# Strained SiGe(001): where does my direct-gap threshold go wrong?

I want the biaxial tension at which a $\mathrm{Si}_{0.02}\mathrm{Ge}_{0.98}$(001) layer at 300 K becomes direct. **The attempt below is wrong, and so is its final answer.** Which line breaks it, and how large is the error?

**Conventions.** The in-plane strain is $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon$, positive in tension and measured from the layer's own unstrained lattice at the same temperature. The top surface is free of stress. Deformation potentials give shifts of electron energies, all on one absolute scale. Without strain, $D=E_\Gamma-E_L>0$ is the separation of the conduction edges. I write $r=C_{12}/C_{11}$.

**Wrong attempt**

1. Zero normal stress gives $\varepsilon_{zz}=-2r\varepsilon$, so $\operatorname{tr}\varepsilon=2(1-r)\varepsilon$.

2. Tension raises the light-hole edge above the mean of the heavy- and light-hole edges by $B\varepsilon$, with $B=|b|(1+2r)$ and $b<0$ the shear deformation potential. The direct gap ends at this edge:
$$E_{\rm dir}=E_{\rm dir}^0+(a_\Gamma-a_v)\operatorname{tr}\varepsilon-B\varepsilon .$$

3. Strain on (001) leaves the four L valleys degenerate, so the indirect gap has a hydrostatic shift and no splitting term:
$$E_{\rm ind}=E_{\rm ind}^0+(a_L-a_v)\operatorname{tr}\varepsilon .$$

4. Since $E_{\rm dir}^0-E_{\rm ind}^0=D$, equating the gaps gives
$$\varepsilon_{\rm wrong}=\frac{D}{2(1-r)(a_L-a_\Gamma)+|b|(1+2r)} .$$

For a model layer I use these assumed parameters: $D=0.16$ eV, $r=0.37$, $a_\Gamma=-8$ eV, $b=-2.5$ eV, and L-valley potentials $\Xi_d=-7$ eV and $\Xi_u=16$ eV, with $a_L=\Xi_d+\Xi_u/3$. The wrong threshold is then 1.30 %.

---

## Answer

### The symptom

Set $a_\Gamma=a_L$ in your result. Both conduction edges then move by the same amount, so their separation stays at $D$ for every strain and they cannot cross. Your formula nevertheless predicts a crossing at

$$\varepsilon=\frac{D}{|b|(1+2r)} .$$

A valence-band parameter has produced a crossing between two conduction edges that keep a fixed separation.

### The faulty line

It is **line 3**. The degeneracy of the L valleys means that strain does not split the *conduction* edge at L. It says nothing about the valence edge from which the indirect gap is measured.

Both gaps start from the same state, the highest valence edge at $\Gamma$. Line 2 takes the light-hole edge as that state, while line 3 takes the mean of the heavy- and light-hole edges. The two gaps therefore have different zeros of energy.

To see the size of the mismatch, take the four $j=3/2$ valence states to first order in strain, with their coupling to the split-off band left out. Their strain Hamiltonian is

$$H=a_v\operatorname{tr}\varepsilon-b\sum_i\left(J_i^2-\tfrac54\right)\varepsilon_{ii},$$

where $J_i$ is in units of $\hbar$. For the present strain it is diagonal in $J_z$, with edges

$$E_{hh}=a_v\operatorname{tr}\varepsilon-B\varepsilon,\qquad
E_{lh}=a_v\operatorname{tr}\varepsilon+B\varepsilon,$$

measured from the unstrained valence edge. For $\varepsilon>0$ the light-hole edge is on top, as line 2 says. Line 3 must use it too:

$$E_{\rm ind}=E_{\rm ind}^0+(a_L-a_v)\operatorname{tr}\varepsilon-B\varepsilon .$$

Subtracting this from line 2 removes both $a_v$ and $B$.

### The mended derivation

The cancellation lets us work with the conduction edges alone. The premises are:

- edge shifts are linear in strain;
- the highest valence edge stays at $\Gamma$;
- the lowest conduction edge is at $\Gamma$ or L, with other valleys higher;
- alloy disorder does not mix the $\Gamma$ and L states.

**The $\Gamma$ edge.** It shifts by $a_\Gamma\operatorname{tr}\varepsilon$.

**The L edge.** A valley along the unit vector $\hat n$ shifts by

$$\delta E_L=\Xi_d\operatorname{tr}\varepsilon+\Xi_u\,\hat n\cdot\varepsilon\cdot\hat n .$$

Each L valley has $\hat n_x^2=\hat n_y^2=\hat n_z^2=1/3$, and the strain tensor is diagonal. Hence $\hat n\cdot\varepsilon\cdot\hat n=\operatorname{tr}\varepsilon/3$ for all four valleys, and

$$\delta E_L=\left(\Xi_d+\tfrac13\Xi_u\right)\operatorname{tr}\varepsilon=a_L\operatorname{tr}\varepsilon .$$

**The crossing.** With $\operatorname{tr}\varepsilon=2(1-r)\varepsilon$, the separation is

$$E_\Gamma-E_L=D-A\varepsilon,\qquad A=2(1-r)(a_L-a_\Gamma).$$

For $C_{11}>C_{12}$ and $a_L>a_\Gamma$, $A$ is positive. Tension then closes the separation at

$$\boxed{\varepsilon_{\rm crit}=\frac{D}{2\left(1-C_{12}/C_{11}\right)(a_L-a_\Gamma)}}$$

Above this strain $E_\Gamma<E_L$, and the layer is direct under the stated premises. In the case $a_\Gamma=a_L$ the separation is $D$ at every strain and there is no crossing, so the symptom is gone.

### The size of the error

Your denominator is $A+B$ where it should be $A$. The threshold is therefore too low by the fraction

$$\frac{\varepsilon_{\rm crit}-\varepsilon_{\rm wrong}}{\varepsilon_{\rm crit}}=\frac{B}{A+B}.$$

With your assumed parameters, $a_L$ is −1.67 eV, $A$ is 7.98 eV and $B$ is 4.35 eV. This gives:

| Quantity | Value for the model layer |
|---|---|
| Wrong threshold | 1.30 % |
| Correct threshold | 2.01 % |
| Shortfall in strain | 0.707 percentage points |
| Shortfall relative to the correct threshold | 35.3 % |

At your threshold the layer is still indirect. Inserting $\varepsilon_{\rm wrong}$ into the separation gives

$$E_\Gamma-E_L=D-A\varepsilon_{\rm wrong}=B\varepsilon_{\rm wrong},$$

which is 56.4 meV. In thermal equilibrium at 300 K, with Boltzmann statistics, a state at the $\Gamma$ edge has 0.113 times the occupation of a state at the L edge. At the correct threshold this ratio is 1.

The wrong line reaches zero at 1.30 % strain, where the correct one still stands at 56.4 meV; the correct line reaches zero only at 2.01 %. Plotted against the tension $\varepsilon$ are the true separation $E_\Gamma-E_L$ and the one implied by your lines 2 and 3, with $D=0.16$ eV, $A=7.98$ eV and $B=4.35$ eV held fixed.

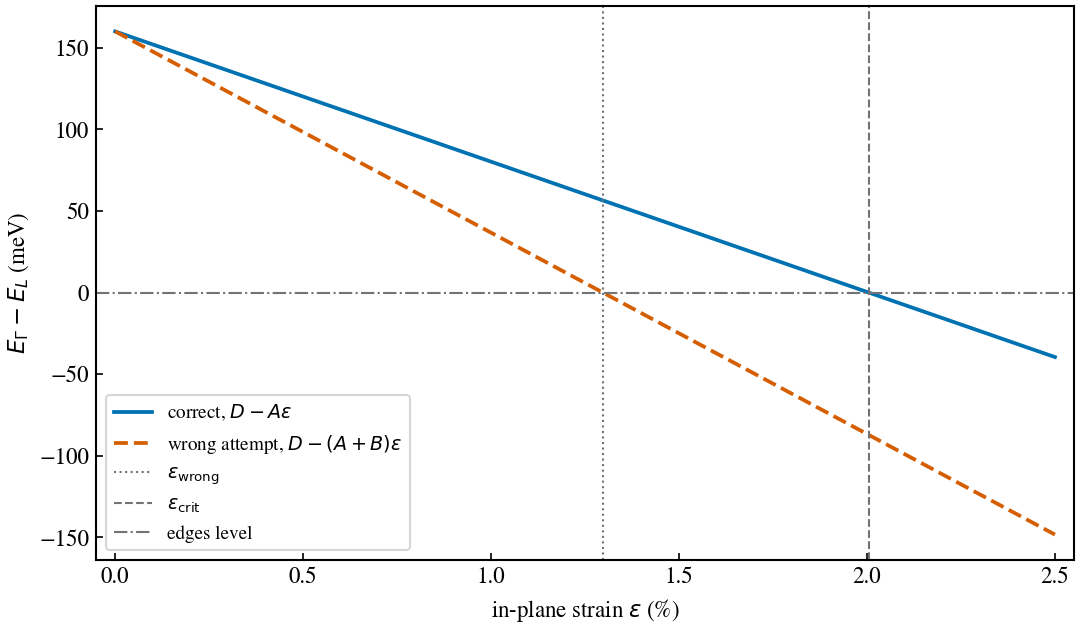

The valence splitting does belong in the *size* of the gap. At the correct threshold it lowers the direct and indirect gaps alike by $B\varepsilon_{\rm crit}$, or 87.2 meV, compared with gaps measured from the mean of the heavy- and light-hole edges. It changes the energy of the transition and leaves the crossing strain where it was.